# Bounds on the Schmid factor for c-axis prism slip in tin

I want the largest Schmid factor available to slip along $[001]$ when I know the angle between the load axis and the c-axis but not the azimuth of the load about c. The slip systems I admit are $\{100\}[001]$ and $\{110\}[001]$. The claim to prove is

$$
\tfrac12\cos\frac{\pi}{8}\,|\sin 2\theta|\;\le\; M(\theta,\varphi)\;\le\;\tfrac12\,|\sin 2\theta| ,
$$

where $M$ is the largest Schmid factor over the two families, $\theta$ is the angle from c to the load axis, and $\varphi$ is the azimuth.

## Premises and conventions

1. The grain is a single crystal with a tetragonal lattice: edges $a$, $a$, $c$, mutually perpendicular, with a fourfold axis along c. I put Cartesian unit vectors $\hat x,\hat y,\hat z$ along $[100]$, $[010]$, $[001]$.
2. The stress in the grain is homogeneous and uniaxial. Its signed magnitude is $S$, with tension positive, and its axis is the unit vector $\hat l$.
3. A slip system can shear in either sense. I therefore define its Schmid factor as a magnitude, $m=|\tau|/|S|$, where $\tau$ is the shear stress resolved on the slip plane along the slip direction and $S\neq0$.
4. The angles are defined by
$$
\hat l=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),\qquad 0\le\theta\le\pi .
$$
So $\varphi$ is measured from $[100]$ towards $[010]$.

## Step 1: the plane normals

Miller indices refer to the reciprocal lattice, so I first check what direction the normal of $(hk0)$ has in Cartesian axes. The normal is parallel to the vector $\mathbf G$ that satisfies

$$
\mathbf G\cdot a\hat x=h,\qquad \mathbf G\cdot a\hat y=k,\qquad \mathbf G\cdot c\hat z=0 .
$$

These three equations give $\mathbf G=(h/a,\ k/a,\ 0)$. Dividing by its length removes $a$:

$$
\hat n=\frac{(h,k,0)}{\sqrt{h^2+k^2}} .
$$

The ratio $c/a$ has dropped out, so the bounds will not depend on it.

The fourfold axis turns $(100)$ into $(010)$ and $(110)$ into $(\bar110)$. Reversing a normal describes the same plane, so I have four distinct planes. Their normals can be written together as

$$
\hat n_j=\left(\cos\frac{j\pi}{4},\ \sin\frac{j\pi}{4},\ 0\right),\qquad j=0,1,2,3,
$$

with this assignment:

| $j$ | Plane | Family |
|---|---|---|
| 0 | $(100)$ | $\{100\}$ |
| 1 | $(110)$ | $\{110\}$ |
| 2 | $(010)$ | $\{100\}$ |
| 3 | $(\bar110)$ | $\{110\}$ |

The slip direction is $\hat d=\hat z$ for all four. Since $\hat n_j\cdot\hat z=0$, it lies in each plane, as a slip direction must.

## Step 2: the resolved shear stress

A uniaxial stress along $\hat l$ has the tensor $\boldsymbol\sigma=S\,\hat l\,\hat l^{\mathsf T}$. The traction on a plane with normal $\hat n_j$ is

$$
\boldsymbol\sigma\hat n_j=S\,(\hat l\cdot\hat n_j)\,\hat l .
$$

Its component along the slip direction is the resolved shear stress:

$$
\tau_j=\hat d\cdot\boldsymbol\sigma\hat n_j=S\,(\hat l\cdot\hat n_j)(\hat l\cdot\hat d).
$$

I now insert the vectors. The two scalar products are

$$
\hat l\cdot\hat d=\cos\theta,
$$

$$
\hat l\cdot\hat n_j=\sin\theta\left(\cos\varphi\cos\frac{j\pi}{4}+\sin\varphi\sin\frac{j\pi}{4}\right)=\sin\theta\cos\left(\varphi-\frac{j\pi}{4}\right).
$$

With $\sin\theta\cos\theta=\frac12\sin2\theta$ this becomes

$$
\tau_j=\frac S2\,\sin2\theta\,\cos\left(\varphi-\frac{j\pi}{4}\right),
\qquad
m_j=\frac12\,|\sin2\theta|\,\left|\cos\left(\varphi-\frac{j\pi}{4}\right)\right| .
$$

Reversing the sign of $S$ reverses $\tau_j$ and leaves $m_j$ unchanged. Under premise 3 the result therefore covers tension and compression alike.

## Step 3: separating the azimuth

The factor $\frac12|\sin2\theta|$ is common to the four systems and is not negative. I can take it outside the maximum:

$$
M(\theta,\varphi)=\max_j m_j=\frac12\,|\sin2\theta|\;g(\varphi),
\qquad
g(\varphi)=\max_{j=0,1,2,3}\left|\cos\left(\varphi-\frac{j\pi}{4}\right)\right| .
$$

What remains is a question about one function of one angle. I need the smallest and largest values of $g$.

## Step 4: bounding the azimuthal function

The upper bound is immediate. No cosine exceeds 1 in magnitude, so $g\le1$.

For the lower bound I square the cosines, which removes the absolute values:

$$
\cos^2\left(\varphi-\frac{j\pi}{4}\right)=\frac12\left[1+\cos\left(2\varphi-\frac{j\pi}{2}\right)\right].
$$

For $j=0,1,2,3$ the cosine on the right equals $\cos2\varphi$, $\sin2\varphi$, $-\cos2\varphi$ and $-\sin2\varphi$. The largest of these four numbers is the larger of $|\cos2\varphi|$ and $|\sin2\varphi|$. Squaring preserves the order of non-negative numbers, so

$$
g^2(\varphi)=\frac12\left[1+\max\left(|\cos2\varphi|,\,|\sin2\varphi|\right)\right].
$$

The squares of $\cos2\varphi$ and $\sin2\varphi$ add up to 1. At least one of them is therefore no smaller than $\frac12$, and the maximum in the bracket is at least $1/\sqrt2$. Hence

$$
g^2(\varphi)\ \ge\ \frac12\left(1+\frac1{\sqrt2}\right)=\frac12\left(1+\cos\frac{\pi}{4}\right)=\cos^2\frac{\pi}{8},
$$

where the last equality is the half-angle formula. Both $g$ and $\cos(\pi/8)$ are positive, so I may take the root:

$$
\cos\frac{\pi}{8}\le g(\varphi)\le1 .
$$

Multiplying by $\frac12|\sin2\theta|$ gives the claimed bounds on $M$ for every azimuth.

## Step 5: the bounds are attained

I also want to know whether the interval could be narrowed. At $\varphi=0$ the system $j=0$ gives $g=1$, so the upper bound is reached. At $\varphi=\pi/8$ I have $|\cos2\varphi|=|\sin2\varphi|=1/\sqrt2$, so $g=\cos(\pi/8)$ and the lower bound is reached. Neither bound can be improved without information about $\varphi$.

The function $g$ is a maximum of continuous functions and is itself continuous. By the intermediate value theorem it takes every value between its two extremes. The interval is thus the full set of values of $M$ at fixed $\theta$.

If $\sin2\theta=0$, which means a load along c or perpendicular to it, both bounds are zero and none of the four systems carries a resolved shear stress.

## Step 6: which plane carries the maximum

The expression for $g^2$ also identifies the family:

- If $|\cos2\varphi|>|\sin2\varphi|$, the largest factor belongs to $\{100\}[001]$.
- If $|\cos2\varphi|<|\sin2\varphi|$, it belongs to $\{110\}[001]$.
- If the two are equal, which happens at odd multiples of $\pi/8$, the families tie and $M$ is at its lower bound.

Geometrically, the normals and their reverses are spaced by $\pi/4$ about c. The azimuth of the load is at most $\pi/8$ from the nearest one. Calling that separation $\delta$, I get $g=\cos\delta$ with $0\le\delta\le\pi/8$, because the magnitude of the cosine is largest for the closest normal or reversed normal.

Both families are needed for this floor. With $\{100\}[001]$ alone, the spacing is $\pi/2$, the separation can reach $\pi/4$, and the smallest azimuthal factor is $\cos(\pi/4)=1/\sqrt2$. Adding $\{110\}[001]$ raises it from 0.707 to 0.924.

The plot below shows the largest azimuthal factor within each family as the load azimuth turns from $[100]$ to $[110]$. Each family alone falls to $1/\sqrt2$ at one end of this range, but the higher of the two curves, which is $g$, never drops below $\cos(\pi/8)$. It touches that floor where the curves cross, at $\varphi=\pi/8$, or 22.5°.

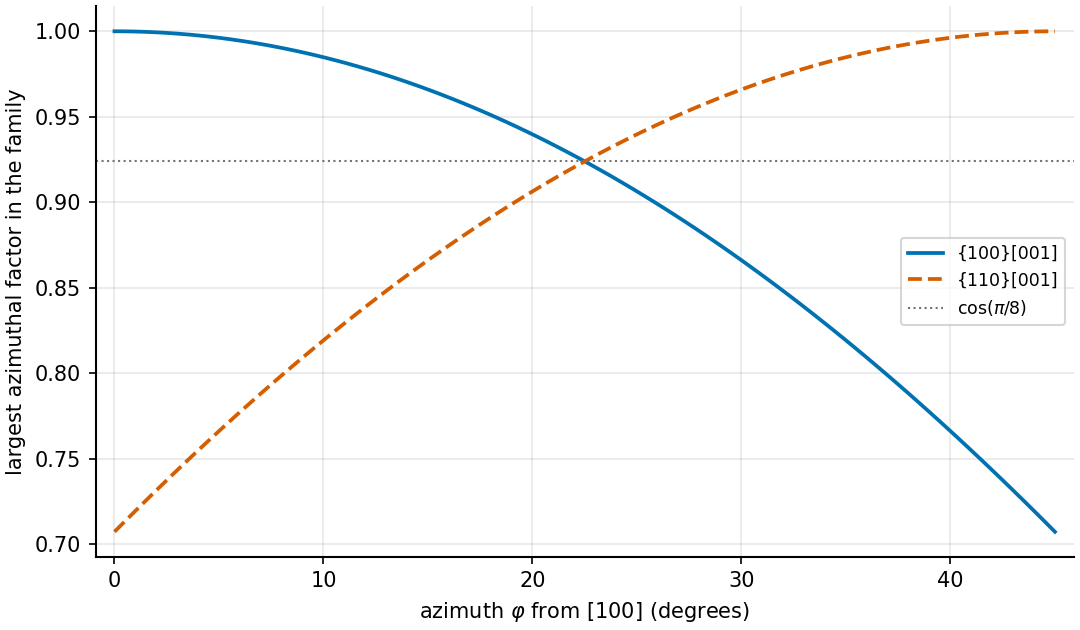

If all azimuths are equally likely, $\delta$ is uniformly distributed between 0 and $\pi/8$. The mean azimuthal factor is then

$$
\langle g\rangle=\frac{8}{\pi}\int_0^{\pi/8}\cos\delta\,d\delta=\frac{8}{\pi}\sin\frac{\pi}{8},
$$

which is 0.974.

## Step 7: consequence for the onset of slip

Here I add one premise: slip begins when the largest resolved shear stress reaches a critical value $\tau_c$, the same for both families, and no other slip system acts first. The onset condition is $M|S|=\tau_c$. For $\sin2\theta\neq0$, inverting the bounds on $M$ reverses their order:

$$
\frac{2\tau_c}{|\sin2\theta|}\ \le\ |S|\ \le\ \frac{2\tau_c}{\cos(\pi/8)\,|\sin2\theta|} .
$$

The ratio of the upper to the lower onset stress is $1/\cos(\pi/8)$, or 1.08, whatever the value of $\theta$. That is the full effect of an unknown azimuth under these premises. The bounds on $M$ themselves do not use this extra premise.

## Numerical illustration: a compressed Sn-3.5Ag grain

I take a grain of Sn-3.5Ag solder compressed at 80° to c and model it as the tetragonal crystal of premise 1 under the homogeneous stress of premise 2. The composition identifies the grain and does not enter the formulas. The bounds are

- lower: $\frac12\cos(\pi/8)\,|\sin2\theta|$ = 0.1580
- upper: $\frac12\,|\sin2\theta|$ = 0.1710

For an assumed compressive stress of 20 MPa, the largest resolved shear stress has a magnitude between 3.16 MPa and 3.42 MPa, whatever the azimuth.

To see one case inside the interval, I assume an azimuth of 30° from $[100]$. The four systems then have these Schmid factors:

| System | Schmid factor |
|---|---|
| $(100)[001]$ | 0.1481 |
| $(110)[001]$ | 0.1652 |
| $(010)[001]$ | 0.08551 |
| $(\bar110)[001]$ | 0.04426 |

The largest belongs to $(110)[001]$ and lies between the two bounds. With $S$ negative in compression, the resolved shear stress on this system is −3.30 MPa; the minus sign gives the sense of shear relative to the chosen $\hat n_1$ and $\hat d$. These stresses are results of the model with its assumed load and azimuth, while the two bounds on the Schmid factor follow from the angle to c and the premises alone.